You need a starting wavefunction for a variational calculation on H⁻, built from exponential s orbitals with one adjustable length. It must prove by itself that the second electron is bound, with an energy at least 0.010 hartree below that of a hydrogen atom and a distant electron. It must also still do so if the length is set wrong by 25%. Choose the form and the length.

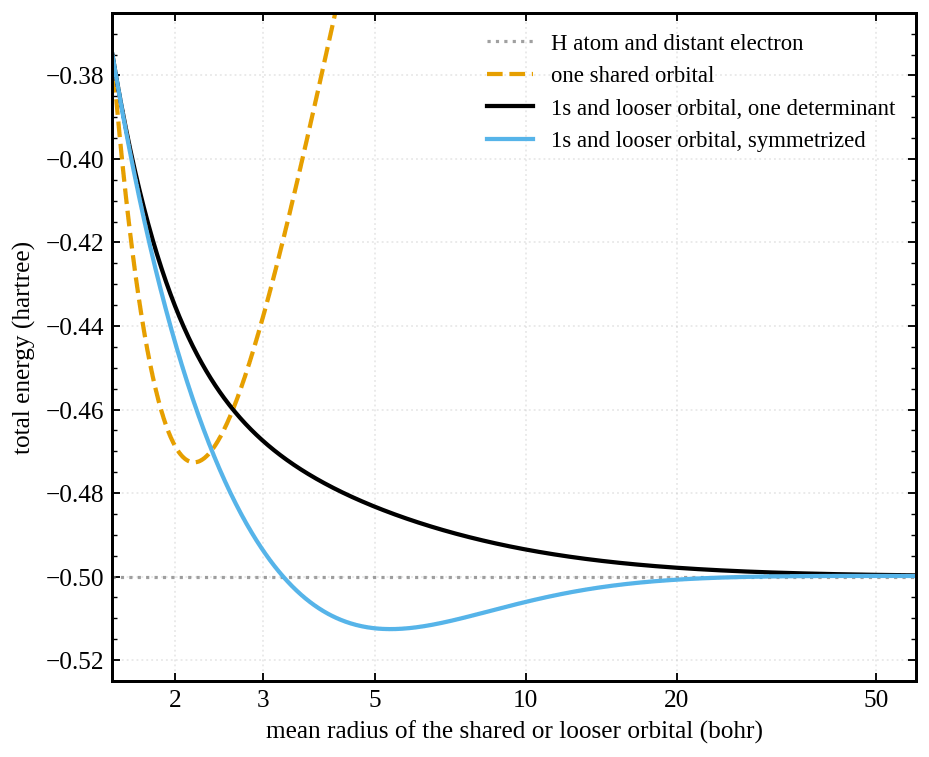

All three candidates give upper bounds to the ground-state energy of the nonrelativistic ion with a fixed nucleus, so any point below the dotted line proves binding.

**One shared orbital.** This is the choice for a compact ion: left of the point where the dashed curve meets the blue one, it has the lowest energy. Both electrons expand together, which relieves their repulsion more than keeping one of them in hydrogen 1s does. Its minimum, however, lies well above the dotted line.

**Two orbitals, one determinant.** If only a single determinant is allowed, this form wins to the right of the black–dashed crossing. It suits an electron that is leaving, but it offers no length to choose: the black curve keeps falling towards the dotted line as the orbital spreads.

**Two orbitals, symmetrized.** The orbitals are the same as for the black curve, so the whole drop from black to blue comes from letting the electrons exchange the inner and outer roles. Only this curve goes clearly below the dotted line.

**Setting the length.** Draw a horizontal line at −0.510 hartree. It cuts the blue curve near 4.2 and 7.4 bohr. An error of a given percentage shifts the radius by the same number of bohr up or down, so the safest setting is the midpoint in bohr:

$$\frac{4.2+7.4}{2}=5.8\ \text{bohr}.$$

This lies slightly outside the minimum, because the curve climbs more steeply on the compact side.

**Choice:** the symmetrized pair, with the looser orbital at 5.8 bohr. The energy clears the requirement by about 0.002 hartree. A 25% error leads to 4.35 or 7.25 bohr, both inside the permitted range; the limit is about 27% either way.